# Half-angle law of the two-beam phase-grating focus monitor

**Claim.** A grating image is formed by the zero order, travelling along the optical axis, and one first order at angle $\theta$ to it. When the wafer moves along the axis by $z$, the printed image moves sideways by $x$ with

$$\frac{dx}{dz}=\tan\frac{\theta}{2},\qquad \sin\theta=\frac{\lambda}{np}.$$

Here $\lambda$ is the vacuum wavelength, $n$ the refractive index of the immersion liquid and $p$ the grating period at wafer scale.

## 1. Premises and conventions

1. **Light.** Monochromatic, time factor $e^{-i\omega t}$. The liquid is homogeneous and lossless. Its wave number is $k=2\pi n/\lambda$.
2. **Mask.** One plane wave falls on the mask at normal incidence. The mask is thin: it multiplies the incident field by a transmission $t(x)$, which has period $p$ and doesn't depend on $y$. The grating is treated as unbounded. All mask lengths are given at wafer scale, and $x$ is oriented so that the image is upright.
3. **Lens.** Order $m$ passes if $|m|\lambda/p\le \mathrm{NA}$ and is blocked otherwise, with $\mathrm{NA}<n$. A passed order leaves the lens as a plane wave with transverse wave number $2\pi m/p$. The lens may scale its amplitude by a positive factor. Up to section 8 the lens is free of aberrations: in the focal plane $z=0$ it adds the same phase to every passed order.
4. **Wafer.** Its surface is perpendicular to the axis. Before exposure the layer stack is laterally uniform, and it is the same at every defocus. The wafer moves along $z$ without lateral motion. Light reflected by the wafer doesn't return to it.
5. **Signs.** $z$ is the position of the wafer surface, positive along the direction of the light, that is, away from the lens. The angle $\theta$ is positive when the first order travels toward $+x$.

The electric field is first taken along $y$, parallel to the grating lines. Section 5 treats the other polarisation.

## 2. A grating that sends out one first order

Divide the period into three parts:

$$t(x)=\begin{cases}1, & 0<x<p/4\\ i, & p/4<x<p/2\\ 0, & p/2<x<p.\end{cases}$$

The factor $i$ is a phase step of $\pi/2$. The diffraction amplitudes are the Fourier coefficients

$$c_m=\frac1p\int_0^p t(x)\,e^{-2\pi i m x/p}\,dx .$$

For $m=0$ the two open quarters give

$$c_0=\frac{1+i}{4}.$$

For $m\neq0$ set $u=x/p$. The second quarter repeats the integral of the first, displaced by $1/4$ and multiplied by $i$:

$$c_m=\left(1+i\,e^{-i\pi m/2}\right)\int_0^{1/4}e^{-2\pi i m u}\,du .$$

The bracket decides which first order survives:

- $m=+1$: $1+i(-i)=2$.
- $m=-1$: $1+i(i)=0$.

The remaining integral for $m=1$ is $(1+i)/(2\pi i)$. Therefore

$$c_1=\frac{1-i}{\pi},\qquad c_{-1}=0,\qquad \frac{c_1}{c_0}=-\frac{4i}{\pi}.$$

The orders with $|m|\ge2$ are removed by the pupil if

$$\frac{\lambda}{p}\le \mathrm{NA}<\frac{2\lambda}{p}.$$

Under this condition two plane waves reach the wafer: $m=0$ and $m=+1$.

## 3. The two waves in the liquid

The zero order has no transverse wave number, so its wave vector is $\mathbf k_0=k(0,0,1)$.

The first order has transverse wave number $K=2\pi/p$. Its wave vector has length $k$, as for every plane wave in the liquid, so $\mathbf k_1=k(\sin\theta,0,\cos\theta)$ with

$$k\sin\theta=K\quad\Longrightarrow\quad \sin\theta=\frac{2\pi/p}{2\pi n/\lambda}=\frac{\lambda}{np}.$$

Since $\lambda/p\le\mathrm{NA}<n$, the sine is below 1 and $\theta$ lies between 0 and $\pi/2$.

Let $a_0$ and $a_1$ be the complex amplitudes of the two waves at $x=z=0$. The field is

$$E(x,z)=a_0e^{ikz}+a_1e^{i(Kx+kz\cos\theta)} .$$

Take out the factor of the zero order:

$$E(x,z)=e^{ikz}\left[a_0+a_1e^{i\{Kx-k(1-\cos\theta)z\}}\right].$$

The first order gains less phase along $z$ than the zero order. The difference is $k(1-\cos\theta)z$.

## 4. The lateral shift

Write the phase difference as a displacement. With $k=K/\sin\theta$,

$$k(1-\cos\theta)z=K\,\frac{1-\cos\theta}{\sin\theta}\,z .$$

Insert $1-\cos\theta=2\sin^2(\theta/2)$ and $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$:

$$S\equiv\frac{1-\cos\theta}{\sin\theta}=\tan\frac{\theta}{2}.$$

The field then has the form

$$\boxed{E(x,z)=e^{ikz}\,E(x-Sz,\,0),\qquad S=\tan\frac{\theta}{2}}$$

At defocus $z$ the field on the wafer surface is the field of the focal plane, displaced by $Sz$ and multiplied by a phase factor that is the same at every $x$.

**Intensity.** Let $A_0=|a_0|$, $A_1=|a_1|$ and $\varphi=\arg(a_1/a_0)$. Then

$$|E|^2=A_0^2+A_1^2+2A_0A_1\cos\left[K(x-Sz)+\varphi\right].$$

The mean and the modulation don't contain $z$. Defocus displaces the fringes and leaves their contrast unchanged.

For the grating of section 2, $\varphi=-\pi/2$, because positive lens factors don't alter the phase of $c_1/c_0$. A bright fringe lies where the argument of the cosine vanishes:

$$x_{\max}(z)=\frac p4+z\tan\frac\theta2 .$$

In focus it sits at the centre of the open half of the period. With positive $z$ it moves toward $+x$, the side to which the first order travels.

**Geometric check.** The fringe planes are perpendicular to $\mathbf k_1-\mathbf k_0$. Since $|\mathbf k_1|=|\mathbf k_0|$,

$$(\mathbf k_1-\mathbf k_0)\cdot(\mathbf k_1+\mathbf k_0)=k^2-k^2=0 .$$

The vector $\mathbf k_0+\mathbf k_1$ therefore lies in the fringe planes. It bisects the angle between the two waves, so it makes the angle $\theta/2$ with the axis. This is the half angle of the law.

## 5. From the field to the printed image

**Translation argument.** Before exposure the wafer stack is laterally uniform, so its response has no preferred lateral position. A displacement of the incident field by $Sz$ displaces the field at every depth of the resist by $Sz$. The common factor $e^{ikz}$ amounts to a shift of the time origin and drops out of the absorbed power. The absorbed dose is therefore the in-focus dose, displaced by $Sz$.

Let the resist process be the same at every lateral position. It then turns a displaced dose into a displaced pattern. Each printed edge obeys

$$x_{\text{edge}}(z)=x_{\text{edge}}(0)+z\tan\frac\theta2 .$$

Two consequences follow.

- The rate is independent of dose and of development threshold. These set $x_{\text{edge}}(0)$.
- The angle in the law is the angle in the liquid. The refractive index of the resist affects the dose profile, which is displaced as a whole, and doesn't enter the rate.

**Field in the plane of incidence.** Let the polarisation vectors be $\mathbf e_0=(1,0,0)$ and $\mathbf e_1=(\cos\theta,0,-\sin\theta)$. Each is perpendicular to its wave vector. Their product is $\mathbf e_0\cdot\mathbf e_1=\cos\theta$, so

$$|\mathbf E|^2=A_0^2+A_1^2+2A_0A_1\cos\theta\,\cos\left[K(x-Sz)+\varphi\right].$$

The modulation is reduced by the factor $\cos\theta$. The displacement is the same, and the translation argument holds for the vector field as it stands.

**Role of the missing order.** Suppose that both first orders were present with equal real amplitude $A_1$ and a real zero order $A_0$. With $\Phi=k(1-\cos\theta)z$ the intensity would be

$$\left|A_0+2A_1e^{-i\Phi}\cos Kx\right|^2=A_0^2+4A_0A_1\cos\Phi\cos Kx+4A_1^2\cos^2Kx .$$

This is even in $x$ at every $z$. Defocus changes the modulation, and the image has no lateral drift. The suppression of $m=-1$ is what converts defocus into displacement.

## 6. Small angles

Let $q=\lambda/(np)=\sin\theta$. With $\cos\theta=\sqrt{1-q^2}$,

$$S=\frac{1-\sqrt{1-q^2}}{q}=\frac{q}{1+\sqrt{1-q^2}} .$$

The second form follows on multiplying numerator and denominator by $1+\sqrt{1-q^2}$. Expansion about $q=0$ gives

$$S=\frac q2+\frac{q^3}{8}+O(q^5),\qquad S\to\frac{\lambda}{2np}\quad\text{for } q\to0 .$$

The ratio of the full rate to the small-angle rate is

$$\frac{S}{q/2}=\frac{2}{1+\cos\theta}.$$

For $0<\theta<\pi/2$ it lies between 1 and 2. The small-angle formula underestimates the displacement, and a defocus deduced from it is too large by this same ratio.

## 7. Tilted illumination

Let the illumination be tilted in the $xz$ plane so that the zero order travels at angle $\alpha$ in the liquid and the first order at angle $\beta$. Their transverse wave numbers still differ by $K$:

$$\sin\beta-\sin\alpha=\frac{\lambda}{np}.$$

Assume that these two orders remain the ones that reach the wafer. Their phase difference is $k(\sin\beta-\sin\alpha)x+k(\cos\beta-\cos\alpha)z$ plus a constant. A fringe keeps this phase fixed, hence

$$\frac{dx}{dz}=\frac{\cos\alpha-\cos\beta}{\sin\beta-\sin\alpha}.$$

The sum-to-product formulas give

$$\cos\alpha-\cos\beta=2\sin\frac{\alpha+\beta}2\sin\frac{\beta-\alpha}2,\qquad
\sin\beta-\sin\alpha=2\cos\frac{\alpha+\beta}2\sin\frac{\beta-\alpha}2 ,$$

and therefore

$$\frac{dx}{dz}=\tan\frac{\alpha+\beta}{2}.$$

Normal incidence is the case $\alpha=0$, $\beta=\theta$. For $\beta=-\alpha$ the rate vanishes: the two waves are symmetric about the axis and their fringe planes are parallel to it.

**Sensitivity to a small tilt.** Differentiate the quotient at fixed $\sin\beta-\sin\alpha=\sin\theta$. From $\cos\beta\,d\beta=\cos\alpha\,d\alpha$,

$$\frac{d}{d\alpha}\frac{dx}{dz}=\frac{-\sin\alpha+\tan\beta\cos\alpha}{\sin\theta}\;\longrightarrow\;\frac{1}{\cos\theta}\quad\text{at }\alpha=0 .$$

To first order a tilt $\alpha$, in radians, changes the rate by $\alpha/\cos\theta$.

## 8. Mirrored pair and wavefront aberrations

**Pair.** Print a second grating with transmission $t(-x)$ beside the first. Its coefficients are $c_{-m}$, so it sends out $m=-1$ in place of $m=+1$. By mirror symmetry its image moves at the rate $-S$. Let $X_+$ and $X_-$ be the displacements of the two printed gratings from their aberration-free positions in focus. Their difference is

$$D=X_+-X_-=2z\tan\frac\theta2 .$$

A lateral offset common to both gratings cancels in $D$. The defocus follows as $z=D/(2S)$.

**Range.** Each grating repeats after $p$, so $D$ is read modulo $p$. The reading is unique for $|D|<p/2$, that is, for

$$|z|<\frac{p}{4S}=\frac{\lambda}{4n(1-\cos\theta)} .$$

The last step uses $p=\lambda/(n\sin\theta)$ and $S\sin\theta=1-\cos\theta$.

**Aberrations.** Now let the lens add an optical path $W_m$ to order $m$, independent of $z$. The order acquires the factor $e^{2\pi iW_m/\lambda}$. In the first grating the fringe phase becomes

$$K(x-Sz)+\varphi+\frac{2\pi}{\lambda}(W_1-W_0).$$

With $K=2\pi/p$ its displacement is

$$X_+=Sz-\frac p\lambda(W_1-W_0).$$

In the mirrored grating $x$ enters with the opposite sign:

$$X_-=-Sz+\frac p\lambda(W_{-1}-W_0).$$

Form the difference and the mean:

$$D=2Sz-\frac p\lambda\left(W_1+W_{-1}-2W_0\right),\qquad
\frac{X_++X_-}{2}=-\frac{p}{2\lambda}\left(W_1-W_{-1}\right).$$

The pair separates the two parities of the wavefront. The odd part displaces both gratings together and leaves $D$ unchanged. The even part enters $D$ as an apparent defocus. Setting $D=2S(z+\delta z)$ gives

$$\delta z=-\frac{W_1+W_{-1}-2W_0}{2n(1-\cos\theta)} .$$

**Consistency with defocus as an aberration.** Moving the wafer by $z$ adds the path $nz$ to the zero order and $nz\cos\theta$ to each first order. Insert $W_0=nz$ and $W_{\pm1}=nz\cos\theta$ in the last formula, with the wafer's own defocus term set to zero. The result is $\delta z=z$, as it must be.

## 9. Illustration: ArF water immersion, 200 nm pitch

**Inputs.** The monitor has a wafer-scale pitch of 200 nm and is printed at a defocus of 50 nm. The model assumes a vacuum wavelength of 193 nm, a liquid index of 1.44 to represent the water, and a numerical aperture of 1.35. The results are those of this model.

**Orders.** $\lambda/p=$ 0.965 is below the numerical aperture, and $2\lambda/p=$ 1.93 is above it. With $c_{-1}=0$, two waves reach the wafer.

**Angle and rate.**

| Quantity | Value |
|---|---|
| $\sin\theta=\lambda/(np)$ | 0.670 |
| $\theta$ | 42.1° |
| $dx/dz=\tan(\theta/2)$ | 0.385 |
| small-angle rate $\lambda/(2np)$ | 0.335 |
| ratio $2/(1+\cos\theta)$ | 1.15 |

**Shift.** One grating moves by 19.2 nm. The mirrored pair reads $D=$ 38.5 nm. The small-angle formula would turn this reading into a defocus of 57.4 nm in place of 50 nm. The pair is unique for $|z|$ below 130 nm, which includes the chosen defocus.

The plot below shows the full rate and the small-angle rate against the grating period, with the wavelength held at 193 nm, the liquid index at 1.44 and the numerical aperture at 1.35, over periods for which only two waves reach the wafer. Both rates rise toward shorter periods, but the full rate rises faster, so the small-angle formula falls further below it as the pitch shrinks.

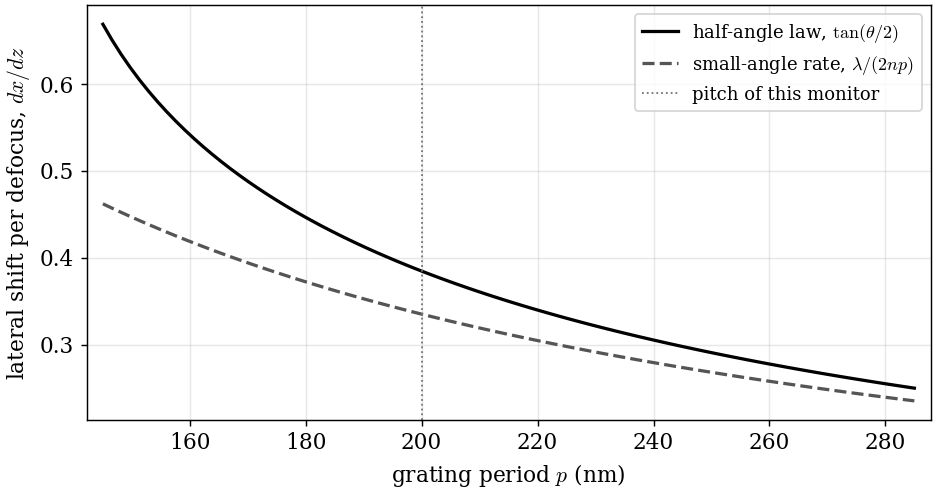

**Aberrated lens.** Assume path errors $W_1-W_0=$ 3 nm and $W_{-1}-W_0=$ 1 nm. The even part shifts the focus reading by $\delta z=$ −5.39 nm. The odd part displaces both gratings by −1.04 nm. At the chosen defocus the pair then reads $D=$ 34.3 nm, which the half-angle law converts to an apparent defocus of 44.6 nm.